A nucleus bound in a crystal can emit a gamma ray without giving any recoil energy to the lattice vibrations. The fraction of such events is $f=\exp(-k^2\langle u^2\rangle)$, with $k=E/\hbar c$ the wave number of the gamma ray and $\langle u^2\rangle$ the mean square displacement of the nucleus along its direction. Here $\langle u^2\rangle$ comes from the Debye model, with an atomic mass $M$ and a Debye temperature $\Theta=325$ K close to those of tungsten. The gamma energies are chosen freely; they are not meant as tungsten's own lines.

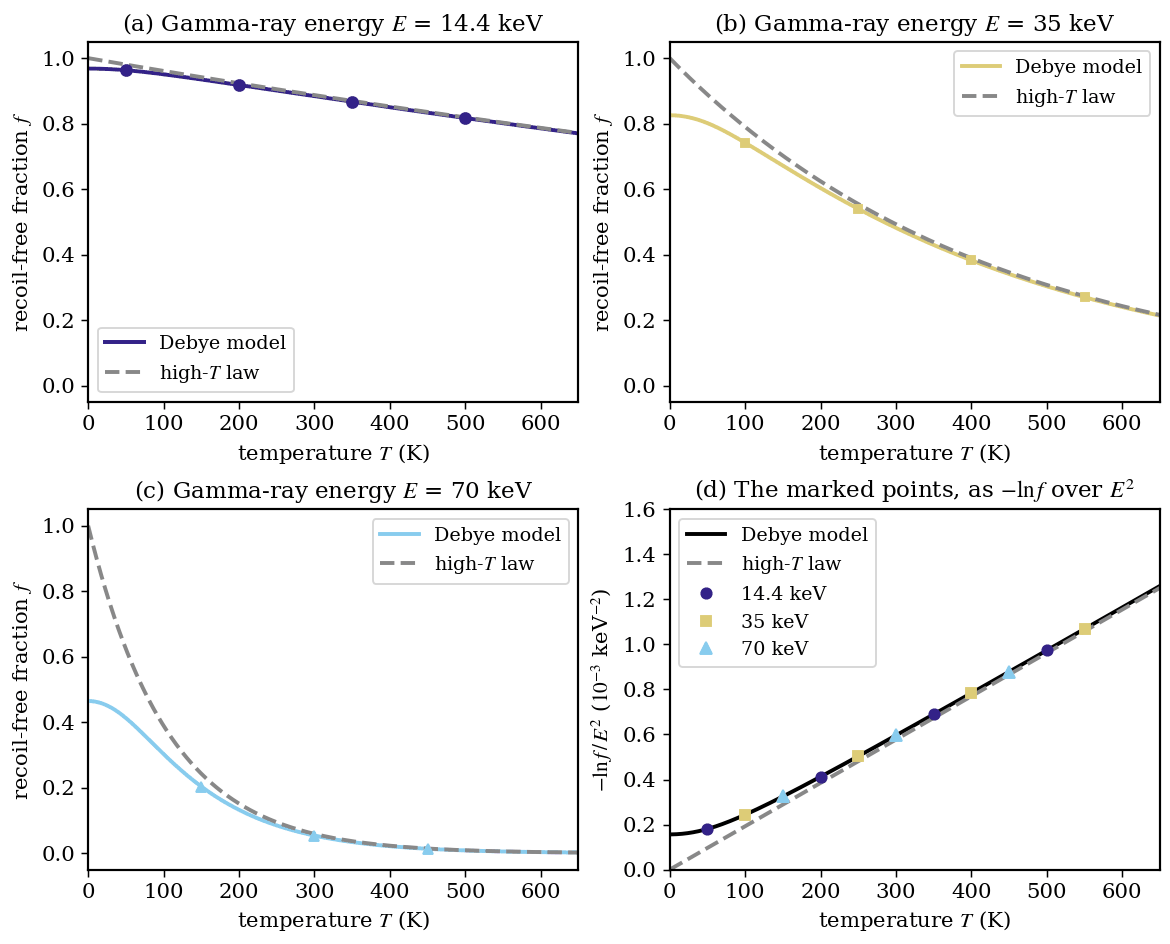

**1. The marked points of panels (a) to (c) fall on one curve in panel (d). How does this let you predict panel (c) from panel (b)?**

Dividing $-\ln f$ by $E^2$ leaves $\langle u^2\rangle/(\hbar c)^2$, which depends on the crystal and its temperature only. Doubling $E$ therefore multiplies $-\ln f$ by four, so $f_{70}=f_{35}^{\,4}$. At 150 K the solid curve in (b) stands near 0.67, and $0.67^4\approx0.20$. Check this against the first triangle in (c).

**2. Up to what gamma energy can cooling alone bring $f$ to one half in this crystal?**

Follow the black curve in (d) to the left edge. Its height there, $y_0$, is the zero-point motion, which no cooling removes. Setting $f=\tfrac12$ gives $E_{\max}=\sqrt{0.693/y_0}$. With your reading, including the factor $10^{-3}$ on the axis, this comes to about 66 keV. Panel (c) agrees: at 70 keV, the solid curve starts just below one half.

**3. A 50 keV line needs $f\ge0.5$. How cold must the crystal be?**

The requirement is $-\ln f/E^2\le0.693/2500\approx0.28\times10^{-3}$ keV$^{-2}$. The black curve reaches this height near 120 K. The dashed line gets there only near 145 K, because it leaves out the zero-point motion. A cryostat designed with the high-$T$ law would run about 25 K too warm.

**4. Keep the mass, but double the Debye temperature to 650 K. What is $f$ for 70 keV at 300 K?**

In the Debye model, $\langle u^2\rangle=\dfrac{1}{M\Theta}\,F(T/\Theta)$, with the same function $F$ for every Debye solid. The new crystal at 300 K has the same $T/\Theta$ as the old one at 150 K, and the prefactor is halved. So take the square root of the height of the 150 K triangle in (c): $f\approx0.45$. The old crystal at 300 K gives only about 0.05.

The high-$T$ law has $\langle u^2\rangle\propto T/\Theta^2$, so it would suggest dividing the old exponent at 300 K by four: $0.05^{1/4}\approx0.47$. The true gain is slightly smaller because zero-point motion falls only as $1/\Theta$, and at 300 K the stiffer crystal is further from its classical limit.